# Second-order Sonine and Kihara corrections in a power-law gas

**Model.** A dilute monatomic gas obeys the classical Boltzmann equation with repulsion $V=Kr^{-n}$, $n>1$. Write $\mu=f_\mu\mu_1$, and likewise for the conductivity $\lambda$ and self-diffusion $D$. Index 1 keeps one Sonine polynomial; $f$ is evaluated with two.

## Dimensional analysis

The length is $\sigma_T=(K/kT)^{1/n}$ and the speed $\sqrt{kT/m}$, so

$$\mu\propto\frac{\sqrt{mkT}}{\sigma_T^2}\propto T^s,\qquad s=\frac12+\frac2n .$$

No dimensionless group can be formed from $K$, $m$ and $kT$. Hence $f$ depends on $n$ alone: there is no crossover in temperature, mass or density. Let $\varepsilon=1-s$.

## Corrections

Let $\Omega^{(l,r)}\propto\int_0^\infty e^{-g^2}g^{2r+3}Q_l\,dg$, with $Q_l=2\pi\int(1-\cos^l\chi)\,b\,db$, deflection angle $\chi$, impact parameter $b$ and $g^2$ the relative kinetic energy over $kT$. Since $Q_l\propto g^{-4/n}$,

$$R_3=\frac{\Omega^{(2,3)}}{\Omega^{(2,2)}}=\frac72+\varepsilon,\qquad R_4=\frac{\Omega^{(2,4)}}{\Omega^{(2,2)}}=R_3(R_3+1).$$

In units of $\Omega^{(2,2)}$, the Chapman–Enskog matrix has elements $M_{00}=4$, $M_{01}=7-2R_3=-2\varepsilon$ and $M_{11}=c-7R_3+R_4$, with $c=301/12$ for $\mu$ and $77/4$ for $\lambda$. The source has a first component only, so $f=M_{00}(M^{-1})_{00}$:

$$f_\mu=1+\frac{3\varepsilon^2}{49+3\varepsilon},\qquad f_\lambda=1+\frac{2\varepsilon^2}{21+2\varepsilon}.$$

For self-diffusion, in units of $\Omega^{(1,1)}$, the elements are $1$, $-\varepsilon/2$ and $5/2+(\varepsilon+\varepsilon^2)/4+w/2$, where $w=\Omega^{(2,2)}/\Omega^{(1,1)}$. Thus

$$f_D=1+\frac{\varepsilon^2}{10+\varepsilon+2w}.$$

Kihara's formulas use $E^*=\Omega^{*(2,3)}/\Omega^{*(2,2)}$, where the star means division by the rigid-sphere value. Here $E^*=R_3/4$ and $8E^*-7=2\varepsilon$, so

$$f_\mu^K=1+\frac{3}{196}(8E^*-7)^2=1+\frac{3\varepsilon^2}{49},\qquad f_\lambda^K=1+\frac{1}{42}(8E^*-7)^2=1+\frac{2\varepsilon^2}{21}.$$

Relative to the two-polynomial corrections, these are larger by factors $1+3\varepsilon/49$ and $1+2\varepsilon/21$ for $s<1$.

## Limits

| Regime | $f_\mu-1$ | $f_\lambda-1$ |
|---|---|---|
| $n\to\infty$ (rigid) | $\frac{3}{202}\left(1-\frac{398}{101}\frac2n\right)$ | $\frac1{44}\left(1-\frac{43}{11}\frac2n\right)$ |
| $n\to4$ (Maxwell) | $3\varepsilon^2/49$ | $2\varepsilon^2/21$ |
| $n\to1$ | $\frac{27}{178}\left[1-\frac{748}{267}(n-1)\right]$ | $\frac14\left[1-\frac{26}{9}(n-1)\right]$ |

For $D$, rigid spheres have $w=2$, giving $f_D-1=1/58$; near $n=4$, $f_D-1\approx$ 0.0659 $\varepsilon^2$.

## Crossovers

Define the rigid-to-Maxwell crossover by half the rigid-sphere correction. It lies at $n=$ 13.5 for $\mu$ and 13.4 for $\lambda$. On the soft side, the corrections regain their rigid-sphere values at $n=404/199$ and $88/43$, respectively, and exceed them below.

Both corrections vanish at $n=4$ and rise on either side, steeply towards softer repulsion and slowly towards the rigid-sphere values (horizontal lines). The curves show the two-polynomial $100(f-1)$ for $\mu$ and $\lambda$ against $n$, the only parameter. The vertical line marks the crossover for $\mu$; that for $\lambda$ nearly coincides with it.

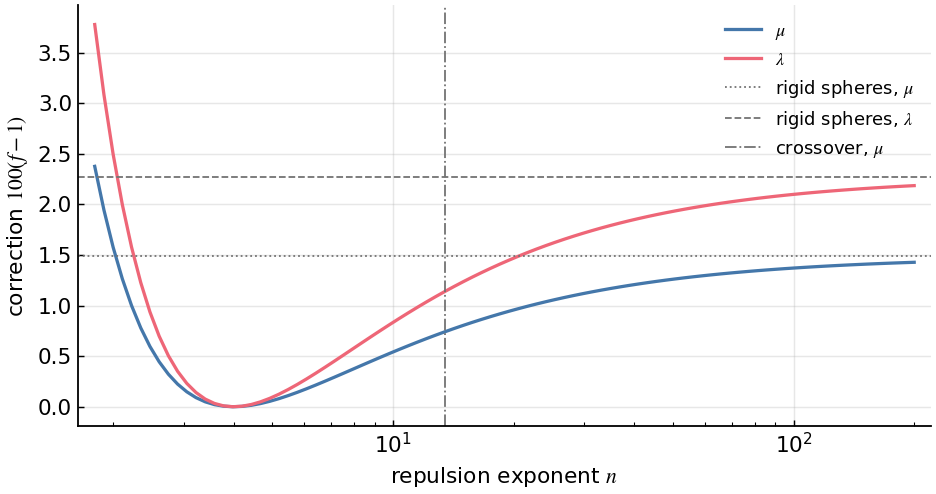

## Numbers for $s=$ 0.74

Here $n=$ 8.33 and $\varepsilon=$ 0.260, on the Maxwell side of both crossovers. To obtain $w$, set $z=V/E$ at closest approach, with $E$ the relative kinetic energy. Then $b^2\propto(1-z)z^{-2/n}$ and $\chi=\pi-2\phi$, with

$$\phi=\sqrt{1-z}\int_0^{\pi/2}\frac{\cos\theta\,d\theta}{\sqrt{\cos^2\theta+z(\sin^2\theta-\sin^n\theta)}}.$$

Integration over $b$ gives $w=(3-2/n)\,Q_2/Q_1=$ 2.37.

| Coefficient | Two polynomials, $100(f-1)$ | Kihara, $100(f^K-1)$ |
|---|---|---|
| $\mu$ | 0.407 | 0.414 |
| $\lambda$ | 0.628 | 0.644 |
| $D$ | 0.450 | – |